## Double-correlation DLTS and trap depth profiling

A deep-level transient gives the total response of the traps filled by a voltage pulse. Subtracting the transients that follow pulses of two different heights isolates a thin slab, and moving the pair of heights moves the slab through the depletion region. The result is a depth profile $N_T(x)$, derived here for a Schottky contact on a plasma-etched n-type semiconductor.

### Premises and conventions

The metal lies at $x=0$ and the semiconductor at $x>0$. The elementary charge is $q>0$, the permittivity is $\varepsilon$, the area is $A$, and reverse voltages count as positive. The premises are:

1. The depletion approximation holds. Fixed charge fills $0<x<W$, and the semiconductor is neutral beyond $W$.
2. $N_D(x)$ is the net positive fixed charge density, divided by $q$, with the traps empty. One electron-trap level of density $N_T(x)\ll N_D$ is present. A captured electron changes the charge by $-q$, whether the trap is donor-like or acceptor-like. Results are kept to first order in $N_T/N_D$.
3. The electron quasi-Fermi level $E_F$ is flat from the neutral bulk to the place where the trap level crosses it. Trap occupation is a step: full where the level lies below $E_F$, empty where it lies above.
4. The device rests at reverse voltage $V_R$ until its traps reach steady state. A pulse then lowers the voltage to $V_p$, with $0\le V_p<V_R$, for long enough to reach the step occupation at $V_p$. The voltage returns to $V_R$ at $t=0$.
5. The capacitance is measured at a frequency that the traps cannot follow. Emitted electrons are not recaptured in the region that is emptying.

### Which traps are filled

Let $W_p$ be the depletion width during the pulse. For uniform $N_D$, the upward band bending at a distance $y$ inside the depletion edge is

$$
\int_0^y \frac{q^2N_D}{\varepsilon}\,y'\,dy'=\frac{q^2N_D\,y^2}{2\varepsilon}.
$$

The trap level meets $E_F$ where this bending equals $E_F-E_T$, the separation in the neutral bulk. The crossing therefore lies a distance

$$
\lambda=\sqrt{\frac{2\varepsilon\,(E_F-E_T)}{q^2N_D}}
$$

inside the depletion edge. This length does not depend on the voltage. The pulse fills the traps at $x>x_p$, with

$$
x_p=W_p-\lambda ,\qquad W_p>\lambda .
$$

At $V_R$ the corresponding boundary is $W-\lambda$. Traps beyond it stay full, and traps at $x<x_p$ stay empty throughout. The traps that emit after the pulse are those in $x_p<x<W-\lambda$.

### Capacitance change caused by trapped electrons

Let $\rho(x)$ be the charge density. The field vanishes at $W$, so Poisson's equation gives

$$
\mathcal E(x)=-\frac1\varepsilon\int_x^W\rho(x')\,dx' .
$$

Integrating $-\mathcal E$ from $0$ to $W$ and exchanging the order of integration gives the total potential drop, with built-in voltage $V_{bi}$:

$$
V_{bi}+V_R=\frac1\varepsilon\int_0^W x\,\rho(x)\,dx .
$$

If the edge moves by $dW$ while the trap charge stays fixed, the charge changes by $A\rho(W)\,dW$ and the voltage by $W\rho(W)\,dW/\varepsilon$. Their ratio is

$$
C=\frac{\varepsilon A}{W}.
$$

Now let $n(x,t)$ be the density of trapped electrons in excess of the final steady state. The voltage is the same at time $t$ and at the end of the transient. Equating the two potential drops gives, to first order,

$$
N_D(W)\,W\,\delta W=\int x\,n(x,t)\,dx .
$$

The shift of the boundary $W-\lambda$ during the transient is itself of first order. It multiplies a trap density, so its contribution is of second order and drops out. Since $\delta C/C=-\delta W/W$,

$$
\frac{\Delta C(t)}{C}=-\frac{1}{N_D(W)\,W^2}\int_{x_p}^{W-\lambda}x\,N_T(x)\,e^{-e_n(x)t}\,dx ,
$$

where $e_n$ is the emission rate and $\Delta C(t)=C(t)-C(\infty)$. Trapped electrons lower the positive charge, widen the depletion region and reduce the capacitance.

### First correlation: two pulse heights

Take two pulse voltages $V_1<V_2$, with filling boundaries $x_1<x_2$. Both pulses fill the traps at $x>x_2$. Their contributions are equal at every $t$ and cancel in the difference, even if $e_n$ varies with position there. What remains comes from $x_1<x<x_2$.

Let the slab be thin enough for one emission rate $e_n$ to describe it. The magnitude of the difference at $t=0$ is then

$$
a=\frac{1}{N_D(W)\,W^2}\int_{x_1}^{x_2}x\,N_T(x)\,dx .
$$

For a slab of infinitesimal thickness $dx$ at $x=W_p-\lambda$ this becomes

$$
\left|d\!\left(\frac{\Delta C}{C}\right)\right|=\frac{x\,N_T(x)\,dx}{N_D(W)\,W^2}.
$$

### Second correlation: two sampling times

The differential transient is sampled at $t_1$ and $t_2>t_1$. The magnitude of the change between the samples is

$$
D=a\,g,\qquad g=e^{-e_nt_1}-e^{-e_nt_2}.
$$

In a temperature scan $e_n$ rises through the sampling window, while $a$ is taken as constant across the peak. Setting $dg/de_n=0$ gives $t_1e^{-e_nt_1}=t_2e^{-e_nt_2}$, so that

$$
e_n=\frac{\ln r}{t_2-t_1},\qquad r=\frac{t_2}{t_1}.
$$

Because $g$ is positive for $0<e_n<\infty$ and vanishes at both ends, this single stationary point is its maximum. There $e^{-e_nt_1}=r^{-1/(r-1)}$ and $e^{-e_nt_2}=r^{-1}e^{-e_nt_1}$, hence

$$
g_m=(r-1)\,r^{-r/(r-1)},\qquad a=\frac{D}{g_m}.
$$

### From pulse voltage to trap density

For uniform doping the depletion width during the pulse obeys, to leading order,

$$
W_p^2=\frac{2\varepsilon(V_{bi}+V_p)}{qN_D},\qquad
\frac{dW_p}{dV_p}=\frac{\varepsilon}{qN_DW_p}.
$$

Since $\lambda$ is constant, $dx=dW_p$. Substitution in the slab formula gives

$$
\left|\frac{d(\Delta C/C)}{dV_p}\right|
=\frac{(W_p-\lambda)\,N_T(W_p-\lambda)}{N_DW^2}\,
\frac{\varepsilon}{qN_DW_p}.
$$

Solving for the trap density yields the profiling formula

$$
\boxed{N_T(W_p-\lambda)=\frac{qN_D^2W^2}{\varepsilon}\,
\frac{W_p}{W_p-\lambda}\,
\left|\frac{d(\Delta C/C)}{dV_p}\right|}
$$

Here $\Delta C/C$ is the amplitude at $t=0$, so a peak reading must first be divided by $g_m$.

### Finite voltage steps

Let $\overline W=(W_1+W_2)/2$ be the mean of the two pulse depletion widths. Then

$$
x_2^2-x_1^2=(W_2-W_1)(W_1+W_2-2\lambda)
=(W_2^2-W_1^2)\,\frac{\overline W-\lambda}{\overline W},
$$

and $W_2^2-W_1^2=2\varepsilon(V_2-V_1)/(qN_D)$. Define the mean trap density weighted by $x$:

$$
\overline N_T=\frac{\int_{x_1}^{x_2}xN_T\,dx}{\int_{x_1}^{x_2}x\,dx}
=\frac{2N_DW^2a}{x_2^2-x_1^2}.
$$

Inserting the previous two relations gives

$$
\overline N_T=\frac{qN_D^2W^2}{\varepsilon}\,
\frac{\overline W}{\overline W-\lambda}\,
\frac{a}{V_2-V_1}.
$$

The finite-step formula thus has the form of the differential one, with $W_p$ replaced by $\overline W$. It returns the weighted mean over the slab without requiring a small voltage step.

### Illustration: a plasma-etched n-GaN surface

Consider a model Schottky contact on plasma-etched n-GaN, with the field along the c axis. The static dielectric constant in this direction is 10.4 at 300 K (compiled value, Ioffe Institute). The assumed model parameters are a uniform net donor density $N_D=$ 10¹⁷ cm⁻³, a built-in voltage of 1.0 V, and a trap level with $E_F-E_T=$ 0.45 eV in the neutral bulk.

The DLTS peak is set at 300 K, the resting voltage at 6 V, and the sampling times at 5 ms and 10 ms. The formulas give

- $\lambda=$ 71.9 nm and $W=$ 284 nm;
- $g_m=$ 0.250, with $e_n=$ 139 s⁻¹ at the peak.

Four pulse voltages define three adjacent slabs. The peak readings $D$ are assumed data for the model.

| Pulse pair (V) | Slab $x_1$ to $x_2$ (nm) | $D$ | $\overline N_T$ (cm⁻³) |
|---|---|---|---|
| 0.2 and 0.6 | 45.5 to 63.7 | 1.5 × 10⁻⁴ | 4.87 × 10¹⁵ |
| 0.6 and 1.0 | 63.7 to 79.7 | 0.8 × 10⁻⁴ | 2.24 × 10¹⁵ |
| 1.0 and 1.4 | 79.7 to 94.2 | 0.4 × 10⁻⁴ | 1.02 × 10¹⁵ |

For the first slab, the steps are $a=D/g_m=$ 6.00 × 10⁻⁴, $\overline W=$ 127 nm and $\overline W/(\overline W-\lambda)=$ 2.32. With $qN_D^2W^2/\varepsilon=$ 1.40 × 10¹⁸ V cm⁻³ and a voltage step of 0.400 V, the finite-step formula gives $\overline N_T=$ 4.87 × 10¹⁵ cm⁻³.

Setting $\lambda=0$ would instead give 2.10 × 10¹⁵ cm⁻³ and place the slab too deep by 71.9 nm. All three densities are below one tenth of $N_D$, and the slab means $\overline N_T$ fall from the first slab to the third.

The correction factor $W_p/(W_p-\lambda)$ falls towards its $\lambda=0$ value of 1 as the pulse voltage rises. It is plotted against $V_p$ for three values of $E_F-E_T$, the middle one being the 0.45 eV of the model, with $N_D=$ 10¹⁷ cm⁻³ and $V_{bi}=$ 1.0 V held fixed. At every pulse voltage shown, a larger $E_F-E_T$ requires a larger correction.

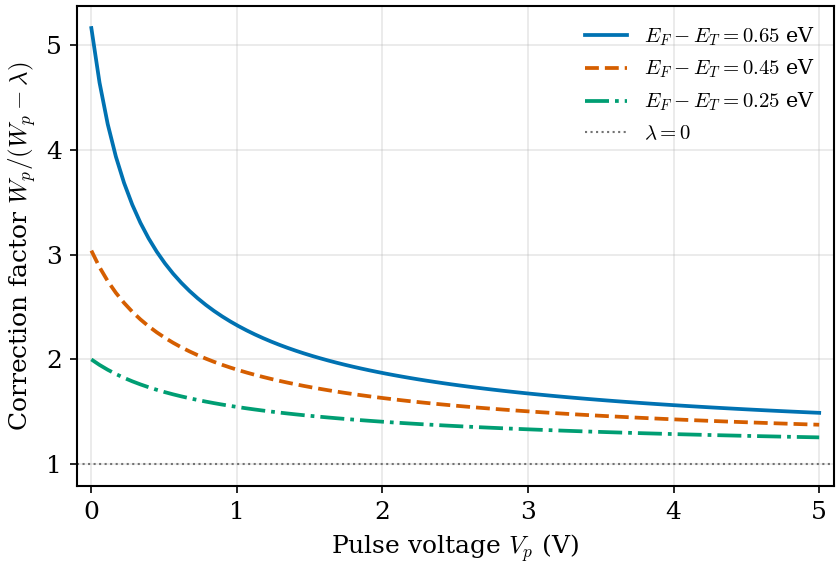

